\section{Time integral and displaced asymptotes for germanium on germanium}

\subsection{Problem}

A germanium ion of kinetic energy $E=1000$ eV meets a germanium atom that is free and at rest. Both particles have atomic number $Z=32$ and mass $M_1=M_2=72.63$ amu. The collision is elastic and classical, and the pair interacts through the model potential
\begin{equation}
V(r)=\frac{Z^2e^2}{4\pi\varepsilon_0\,r}\,e^{-r/a},
\label{eq:V}
\end{equation}
with an assumed screening length $a=0.2$ \AA\ and $e^2/(4\pi\varepsilon_0)=14.40$ eV\,\AA. The impact parameter is $p=0.5$ \AA.

(a) Find the distance of closest approach $r_0$, the centre-of-mass scattering angle $\Theta$ and the time integral $\tau$.

(b) Find where the outgoing asymptote of the ion leaves the incoming one, and where the asymptote of the recoil starts.

(c) Find the sideways error of each outgoing line if the ion is instead deflected in the plane of the target and the recoil is started from its site.

(d) Repeat (a) and (b) for $p=1.0$ \AA.

\subsection{Conventions}

The target site is the origin. The ion arrives along $+x$ on the line $y=p>0$, with speed $v_0$. The target plane is $x=0$. The mass ratio is $A=M_2/M_1$, the relative position is $\mathbf r=\mathbf r_1-\mathbf r_2$, and the energy of relative motion is $E_c=AE/(1+A)$. The angle $\Theta$ lies between $0$ and $\pi$. The length $x_1$ is counted backwards from the target plane, and $x_2$ forwards from the target site. The derivation assumes a repulsive potential that falls faster than $1/r$ at large $r$, as \eqref{eq:V} does.

\subsection{Derivation}

\paragraph{Time along the orbit.} The reduced mass is $\mu=M_1A/(1+A)$, so $E_c=\mu v_0^2/2$, and the angular momentum has the magnitude $\mu v_0p$. Conservation of energy then gives
\begin{equation}
\dot r=\pm v_0\sqrt{g(r)},\qquad g(r)=1-\frac{V(r)}{E_c}-\frac{p^2}{r^2},
\label{eq:g}
\end{equation}
with $g(r_0)=0$ at closest approach. Let $t=0$ there. For free motion the corresponding function is $f(r)=1-p^2/r^2$, and
\begin{equation}
\int_{r_0}^{r}\frac{dr'}{\sqrt{f(r')}}=\sqrt{r^2-p^2}-\sqrt{r_0^2-p^2}.
\label{eq:free}
\end{equation}
Adding and subtracting this integral in $v_0|t|=\int_{r_0}^{r}g^{-1/2}dr'$ gives, for $r\to\infty$,
\begin{equation}
v_0|t|\to r-\tau,\qquad
\tau=\sqrt{r_0^2-p^2}-\int_{r_0}^{\infty}D(r)\,dr,\qquad
D=\frac1{\sqrt g}-\frac1{\sqrt f}.
\label{eq:tau}
\end{equation}
Thus $\tau$ is a length, and $\tau/v_0$ is the corresponding time.

\paragraph{Scattering angle.} Between closest approach and infinity the relative vector turns through $\int_{r_0}^{\infty}p\,dr/(r^2\sqrt g)$. The free part of this integral is $\arcsin(p/r_0)$. The orbit is symmetric about the line of closest approach, so
\begin{equation}
\Theta=\pi-2\arcsin\frac{p}{r_0}-2p\int_{r_0}^{\infty}\frac{D(r)}{r^2}\,dr .
\label{eq:theta}
\end{equation}

\paragraph{Relative asymptotes.} Far from the collision, the component of $\mathbf r$ along the motion has magnitude $r$ up to terms that vanish, and conservation of angular momentum fixes the transverse component at $p$. With $\hat{\mathbf u}=(\cos\Theta,\sin\Theta)$ and $\hat{\mathbf n}=(-\sin\Theta,\cos\Theta)$, equation \eqref{eq:tau} gives
\begin{equation}
\mathbf r_{\rm in}=(v_0t-\tau)\,\hat{\mathbf x}+p\,\hat{\mathbf y},\qquad
\mathbf r_{\rm out}=(v_0t+\tau)\,\hat{\mathbf u}+p\,\hat{\mathbf n}.
\label{eq:rel}
\end{equation}

\paragraph{Return to the laboratory.} Before the collision the target is at the origin, so the centre of mass is at $\mathbf r_{\rm in}/(1+A)$. It moves uniformly, and this expression therefore holds at all times. After the collision
\begin{equation}
\mathbf r_1=\frac{\mathbf r_{\rm in}(t)+A\,\mathbf r_{\rm out}(t)}{1+A},\qquad
\mathbf r_2=\frac{\mathbf r_{\rm in}(t)-\mathbf r_{\rm out}(t)}{1+A},
\label{eq:lab}
\end{equation}
where $\mathbf r_{\rm in}(t)$ denotes the continued straight line.

The ion's outgoing line meets $y=p$ when $(v_0t+\tau)\sin\Theta=p(1-\cos\Theta)$. The recoil's line meets $y=0$ under the same condition. Both crossings therefore belong to
\begin{equation}
v_0t=p\tan\frac{\Theta}{2}-\tau .
\label{eq:instant}
\end{equation}
Inserting \eqref{eq:instant} into the $x$ components of \eqref{eq:lab}, and using $\tan(\Theta/2)\cos\Theta-\sin\Theta=-\tan(\Theta/2)$, gives the ion's crossing at $x=-x_1$ and the recoil's at $x=x_2$, with
\begin{equation}
x_1=\frac{2\tau+(A-1)\,p\tan(\Theta/2)}{1+A},\qquad
x_2=p\tan\frac{\Theta}{2}-x_1 .
\label{eq:x}
\end{equation}

\paragraph{Directions.} Differentiating \eqref{eq:lab} gives the final velocities
\begin{equation}
\mathbf v_1=\frac{v_0(1+A\cos\Theta,\;A\sin\Theta)}{1+A},\qquad
\mathbf v_2=\frac{v_0(1-\cos\Theta,\;-\sin\Theta)}{1+A}.
\label{eq:v}
\end{equation}
For $A=1$ the ion leaves at $\psi=\Theta/2$ above the $x$ direction and the recoil at $\varphi=(\pi-\Theta)/2$ below it. The recoil energy is
\begin{equation}
T=\frac{M_2v_2^2}{2}=\frac{4A}{(1+A)^2}\,E\sin^2\frac{\Theta}{2}.
\label{eq:T}
\end{equation}

\subsection{Form for the numerical integrals}

Let $s=r/a$, $s_0=r_0/a$, $b=p/a$ and $\kappa=Z^2e^2/(4\pi\varepsilon_0aE_c)$. Closest approach satisfies
\begin{equation}
1-\frac{\kappa e^{-s_0}}{s_0}-\frac{b^2}{s_0^2}=0 .
\label{eq:apsis}
\end{equation}
Both subtracted terms fall as $s_0$ grows, so there is one positive root. The substitution $s=s_0+y^2$ gives $dr=2ay\,dy$ and removes the singularity at $r_0$. Subtracting \eqref{eq:apsis} from $g$ gives, with $u_0=V(r_0)/E_c$,
\begin{equation}
g=u_0\,\frac{y^2+s_0(1-e^{-y^2})}{s}+\frac{b^2y^2(2s_0+y^2)}{s_0^2s^2}.
\label{eq:gy}
\end{equation}
Since $f-g=V/E_c$, the difference in the integrals can be written as
\begin{equation}
D=\frac{V/E_c}{\sqrt f\,\sqrt g\,(\sqrt f+\sqrt g)} .
\label{eq:D}
\end{equation}
The integrals are evaluated from $y=0$ to $y=6$. Extending them to $y=8$ changes none of those used here by more than one part in a million.

\subsection{Solution}

\paragraph{(a) Orbit.} The masses are equal, so $A=1$ and
\begin{equation}
E_c=\frac{E}{2}=500\ \text{eV},\qquad
\kappa=147,\qquad b=2.50.
\end{equation}
The root of \eqref{eq:apsis} is $s_0=4.066$, hence
\begin{equation}
r_0=as_0=0.813\ \text{\AA},\qquad
V(r_0)=311\ \text{eV}.
\end{equation}
The two integrals are
\begin{equation}
\int_{r_0}^{\infty}D\,dr=0.232\ \text{\AA},\qquad
p\int_{r_0}^{\infty}\frac{D}{r^2}\,dr=0.153\ \text{rad}.
\end{equation}
With $\sqrt{r_0^2-p^2}=0.641$ \AA, equations \eqref{eq:tau} and \eqref{eq:theta} give
\begin{equation}
\tau=0.409\ \text{\AA},\qquad
\Theta=1.51\ \text{rad}=86.5^\circ .
\end{equation}
The incident speed is $v_0=\sqrt{2E/M_1}=0.515$ \AA/fs, so $\tau/v_0=0.794$ fs.

\paragraph{(b) Asymptotes.} For $A=1$, equation \eqref{eq:x} reduces to $x_1=\tau$ and $x_2=p\tan(\Theta/2)-\tau$. Here $p\tan(\Theta/2)=0.471$ \AA, and therefore
\begin{equation}
x_1=0.409\ \text{\AA},\qquad x_2=0.0615\ \text{\AA}.
\end{equation}
The ion's outgoing asymptote starts at $(-x_1,p)$, before the target plane, and makes an angle $\psi=43.3^\circ$ with the incident direction. The recoil's asymptote starts at $(x_2,0)$, beyond the site, and points $\varphi=46.7^\circ$ to the other side. The recoil carries $T=470$ eV, and the ion keeps $E-T=530$ eV.

\paragraph{(c) Sideways errors.} A line with the correct direction but started at $(0,p)$ is parallel to the ion's asymptote. Its starting point is shifted by $x_1$ along the incident direction, so the perpendicular distance between the lines is $x_1\sin\psi$. The same argument for a recoil started at the origin gives $x_2\sin\varphi$. Numerically,
\begin{equation}
x_1\sin\psi=0.280\ \text{\AA},\qquad
x_2\sin\varphi=0.0448\ \text{\AA}.
\end{equation}

\paragraph{(d) Larger impact parameter.} The same steps with $b=5$ give the second row of the table. Lengths are in \AA.

\begin{center}
\begin{tabular}{cccccc}
$p$ & $r_0$ & $\Theta$ (degrees) & $\tau$ & $x_1$ & $x_2$\\
\hline
0.5 & 0.813 & 86.5 & 0.409 & 0.409 & 0.0615\\
1.0 & 1.07 & 21.2 & 0.161 & 0.161 & 0.0266
\end{tabular}
\end{center}

In both rows $x_1$ and $x_2$ are positive. The larger impact parameter has the smaller $x_1$.

The ion's asymptotes are compared with the path of an ion deflected in the target plane, for $p=0.5$ \AA, $E=1000$ eV and $a=0.2$ \AA. The two outgoing lines are parallel, but the asymptote leaves the incoming line $x_1=0.409$ \AA\ before the target plane and therefore lies on the side farther from the incident axis $y=0$.

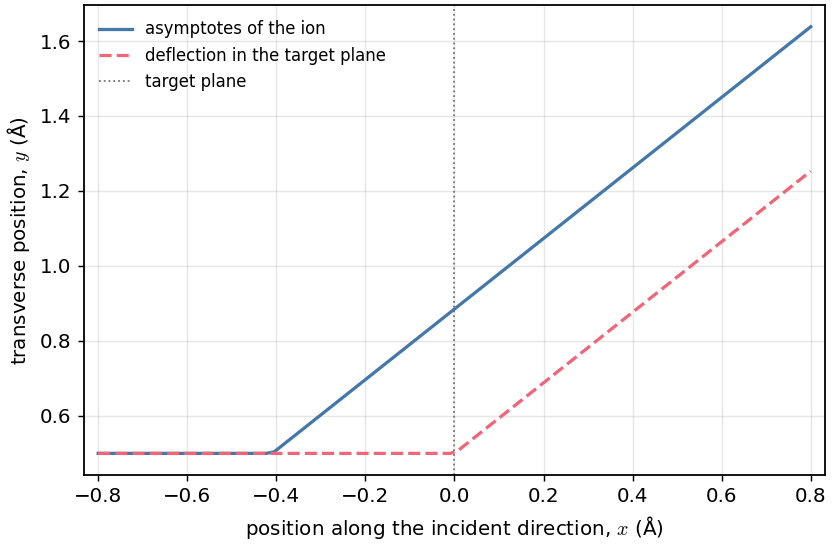

\subsection{Check from positions on the orbit}

The displacements for $p=0.5$ \AA\ can also be found without $\tau$. Take the two points of the orbit at separation $r=r_0+25a$, one before and one after closest approach. There $V$ is below one millionth of $E_c$, and the paths beyond these points are treated as straight. Direct integration of $dr/\sqrt g$ from $r_0$ gives a path equivalent $v_0t=5.383$ \AA, and integration of $p\,dr/(r^2\sqrt g)$ gives a turning angle of $0.7295$ rad for each half of the orbit.

These values fix $\mathbf r$ at both points. At the first point the target is placed at the origin. Between the points the centre of mass advances by $2v_0t/(1+A)$ along $x$, which fixes both laboratory positions at the second point. Lines drawn backwards from there along the velocities \eqref{eq:v} cross $y=p$ and $y=0$ at
\begin{equation}
x_1=0.409\ \text{\AA},\qquad x_2=0.0615\ \text{\AA},
\end{equation}
in agreement with part (b). The numerical values in all parts are those of the model potential with the assumed screening length.